# Storing a spin singlet in a model GaAs double dot: when does the entanglement end?

## Problem

I consider a model of a gate-defined GaAs double dot with one electron in each dot, L and R. Each electron stays in one orbital state, so the two spins are two qubits labelled by their dots. The magnetic field is zero. All results below belong to this model, since its exchange energy and relaxation times are assumed.

**Initialisation.** The spins reach thermal equilibrium at temperature $T$ = 0.1 K under

$$H=\frac J4\,\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R ,$$

with an assumed exchange energy $J$ = 0.03 meV.

**Storage.** At $t=0$ the exchange is suddenly switched to zero, and the state carries over unchanged. Each spin then relaxes isotropically and independently of the other. The assumed relaxation times are $\tau_L$ = 40 ns and $\tau_R$ = 60 ns.

I want:

1. the initial singlet probability and the initial state;
2. the condition for entanglement;
3. the negativity and logarithmic negativity after $t_1$ = 10 ns;
4. the time $t_*$ at which the entanglement ends;
5. the highest initialisation temperature that leaves entanglement at $t_1$, and whether colder initialisation could preserve it until $t_2$ = 30 ns.

**Conventions.** The basis order is $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$, with L written first. The superscript $\Gamma$ denotes transposition on spin R alone. The negativity $\mathcal N$ is the sum of the absolute values of the negative eigenvalues of $\rho^\Gamma$. The logarithmic negativity is $E_N=\log_2\|\rho^\Gamma\|_1$, where the trace norm of a Hermitian matrix is the sum of the absolute values of its eigenvalues.

## Solution

### 1. The thermal state is a Werner state

The operator $\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R$ equals $-3$ on the singlet $|S\rangle=(|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle)/\sqrt2$ and $+1$ on the three triplets. The energies are therefore $-3J/4$ and $J/4$, and the triplets lie higher by $J$. With $x=e^{-J/k_BT}$, the singlet probability is

$$F_0=\frac{1}{1+3x}.$$

The three triplets have equal probabilities, so I can write the state as a singlet mixed with the identity:

$$\rho=p\,|S\rangle\langle S|+\frac{1-p}{4}\,\mathbb 1 .$$

Its singlet probability is $F=p+(1-p)/4=(1+3p)/4$. Equating this to $F_0$ gives

$$p_0=\frac{4F_0-1}{3}=\frac{1-x}{1+3x}.$$

For the numbers, $k_BT$ = 0.00862 meV, hence $J/k_BT$ = 3.48 and $x$ = 0.0308. The singlet probability is $F_0$ = 0.916, and the Werner weight is $p_0$ = 0.887.

For the later steps I use the projector identity $|S\rangle\langle S|=(\mathbb 1-\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R)/4$, which follows from the same two eigenvalues. It turns the state into

$$\rho=\frac14\left(\mathbb 1-p\,\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R\right).$$

### 2. Partial transpose and threshold

A separable state has the form

$$\rho_{\rm sep}=\sum_k w_k\,A_k\otimes B_k,\qquad w_k\ge0,\quad \sum_k w_k=1,$$

where $A_k$ and $B_k$ are density matrices of the single spins. Transposing on R replaces $B_k$ by $B_k^{\mathsf T}$. A transposed density matrix has the same eigenvalues as the original, so every term remains positive semidefinite. Hence $\rho_{\rm sep}^\Gamma\ge0$, and a negative eigenvalue of $\rho^\Gamma$ proves entanglement.

In the chosen basis the Werner state is

$$\rho=\frac14\begin{pmatrix}1-p&0&0&0\\0&1+p&-2p&0\\0&-2p&1+p&0\\0&0&0&1-p\end{pmatrix}.$$

Transposition on R exchanges the R indices of row and column. It moves the coherence between $\uparrow\downarrow$ and $\downarrow\uparrow$ to the pair $\uparrow\uparrow$ and $\downarrow\downarrow$:

$$\rho^\Gamma=\frac14\begin{pmatrix}1-p&0&0&-2p\\0&1+p&0&0\\0&0&1+p&0\\-2p&0&0&1-p\end{pmatrix}.$$

The two middle states each give the eigenvalue $(1+p)/4$. The outer block gives $(1-p\pm2p)/4$. The spectrum is therefore

$$\frac{1+p}{4}\ \text{(three times)},\qquad \lambda_-=\frac{1-3p}{4}.$$

For $0\le p\le1$, $\lambda_-$ is the lowest eigenvalue, and it is negative when $p>1/3$. This proves entanglement above $1/3$.

I still need separability at and below $1/3$. For this I prepare the spins antiparallel along a randomly chosen axis $x$, $y$ or $z$, with either sign. The equal mixture of these six product states is

$$\frac16\sum_{a=x,y,z}\ \sum_{s=\pm1}\frac{\mathbb 1+s\sigma_a}{2}\otimes\frac{\mathbb 1-s\sigma_a}{2}
=\frac14\left(\mathbb 1-\frac13\,\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R\right).$$

The terms linear in $s$ cancel, and the result is the Werner state with $p=1/3$. For $0\le p\le1/3$ I use

$$\rho(p)=3p\,\rho(1/3)+(1-3p)\,\frac{\mathbb 1}{4}.$$

Both weights are nonnegative. The state $\mathbb 1/4$ is an equal mixture of the four product basis states, so $\rho(p)$ is separable. Thus, for $0\le p\le1$,

$$\boxed{\rho(p)\ \text{is entangled if and only if}\ p>1/3.}$$

In terms of the singlet probability, the condition is $F>1/2$.

Above threshold there is one negative eigenvalue, which gives

$$\mathcal N=\frac{3p-1}{4}.$$

The trace norm is

$$\|\rho^\Gamma\|_1=3\,\frac{1+p}{4}+\frac{3p-1}{4}=\frac{1+3p}{2},$$

and therefore

$$E_N=\log_2\frac{1+3p}{2}.$$

At and below threshold all eigenvalues are nonnegative and sum to 1, so $\mathcal N=E_N=0$.

### 3. Isotropic relaxation

During storage the Hamiltonian is zero. I describe the relaxation by

$$\frac{d\rho}{dt}=\sum_{j=L,R}\frac{1}{4\tau_j}\sum_{a=x,y,z}\left(\sigma_a^{(j)}\rho\,\sigma_a^{(j)}-\rho\right).$$

To fix the meaning of $\tau_j$, I apply one spin's relaxation term to its own $\sigma_b$. The product $\sigma_a\sigma_b\sigma_a$ equals $+\sigma_b$ for $a=b$ and $-\sigma_b$ for the two other axes. The sum over $a$ is $-\sigma_b$, and subtracting $3\sigma_b$ leaves $-4\sigma_b$. The prefactor turns this into $-\sigma_b/\tau_j$, so every component of the spin polarisation decays with time constant $\tau_j$.

The product $\sigma_b^{(L)}\sigma_b^{(R)}$ is damped by both spins, and the rates add. The identity does not change. The state thus keeps its Werner form, with

$$\frac{dp}{dt}=-\frac p\tau,\qquad \frac1\tau=\frac1{\tau_L}+\frac1{\tau_R},\qquad p(t)=p_0e^{-t/\tau}.$$

The combined time constant is

$$\tau=\frac{\tau_L\tau_R}{\tau_L+\tau_R},$$

which gives $\tau$ = 24 ns.

After $t_1$ = 10 ns the weight is $p(t_1)$ = 0.585, which lies above $1/3$. The lowest eigenvalue of the partial transpose is $\lambda_-$ = −0.189. The two requested measures are

- negativity: $\mathcal N(t_1)$ = 0.189;
- logarithmic negativity: $E_N(t_1)$ = 0.462.

Both are dimensionless; with the base-2 logarithm, a pure singlet has $E_N=1$.

### 4. The end of the entanglement

Setting $p_0e^{-t_*/\tau}=1/3$ gives, for $p_0>1/3$,

$$\boxed{t_*=\tau\ln(3p_0)}$$

and numerically $t_*$ = 23.5 ns. The logarithm is dimensionless, so $t_*$ carries the unit of $\tau$.

I collect the evolution in a table:

| $t$ (ns) | $p$ | $\lambda_-$ | $\mathcal N$ | $E_N$ |
|---|---:|---:|---:|---:|
| 0 | 0.887 | −0.416 | 0.416 | 0.873 |
| 10 | 0.585 | −0.189 | 0.189 | 0.462 |
| 23.5 | 1/3 | 0 | 0 | 0 |
| 30 | 0.254 | 0.0593 | 0 | 0 |

The entanglement ends at a finite time although $p(t)$ remains positive at every finite time. The spin correlation shows the difference. From the Pauli form of $\rho$,

$$\langle\sigma_z^{(L)}\sigma_z^{(R)}\rangle=-p(t),$$

so at $t_*$ the spins still have the correlation $-1/3$. The six-product-state mixture of step 2 reproduces the whole state at that moment.

The approach to zero is also linear in time. Just before $t_*$ I write $3p=e^{-(t-t_*)/\tau}$ and differentiate $E_N$:

$$\left.\frac{dE_N}{dt}\right|_{t\to t_*^-}=-\frac{1}{2\tau\ln2}.$$

This slope is −0.0301 ns$^{-1}$. After $t_*$ the slope is zero, so $E_N(t)$ has a kink there.

The plot below shows $p(t)$ and $E_N(t)$ for initialisation at $T$ = 0.1 K with $J$ = 0.03 meV, $\tau_L$ = 40 ns and $\tau_R$ = 60 ns. The weight $p$ decays smoothly through the threshold $1/3$ at $t_*$, where $E_N$ reaches zero with a kink and stays there while $p$ remains positive.

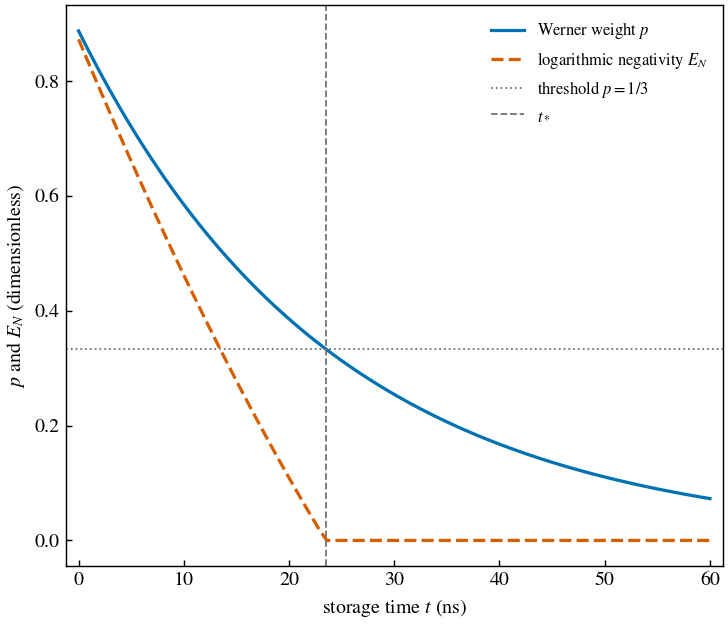

### 5. How cold must the initialisation be?

To retain entanglement at $t_1$, the initial weight must exceed

$$p_{\rm req}=\frac13e^{t_1/\tau},$$

which is 0.506 here. The thermal weight $p_0=(1-x)/(1+3x)$ has the derivative $-4/(1+3x)^2$ with respect to $x$. It therefore falls as $x$ rises, and $x=e^{-J/k_BT}$ rises with temperature. The requirement is thus an upper bound on $T$.

Solving $p_{\rm req}=(1-x)/(1+3x)$ for $x$ gives

$$x=\frac{1-p_{\rm req}}{1+3p_{\rm req}},$$

and with $T=J/[k_B\ln(1/x)]$,

$$T_{\max}=\frac{J}{k_B\ln\dfrac{1+3p_{\rm req}}{1-p_{\rm req}}}.$$

The energy $J$ divided by $k_B$ is 0.348 K, and the bound is $T_{\max}$ = 0.214 K. Entanglement survives at $t_1$ for $T<T_{\max}$; the stated 0.1 K satisfies this condition.

Cooling cannot extend the storage time without limit. At every $T>0$ one has $p_0<1$, so

$$t_*<\tau\ln3 .$$

The right-hand side is 26.4 ns. This is shorter than $t_2$ = 30 ns, so no lower initialisation temperature preserves the entanglement until $t_2$ with these relaxation times. Reaching $t_2$ requires $\tau>t_2/\ln3$, that is, a combined time constant above 27.3 ns.

## Results

- Initial state: $F_0$ = 0.916 and $p_0$ = 0.887.
- Entanglement condition: $p>1/3$, or equivalently $F>1/2$.
- At 10 ns: $\mathcal N$ = 0.189 and $E_N$ = 0.462.
- End of entanglement: $t_*$ = 23.5 ns.
- Temperature bound for entanglement at 10 ns: $T_{\max}$ = 0.214 K.
- At 30 ns the state is separable for every initialisation temperature $T>0$.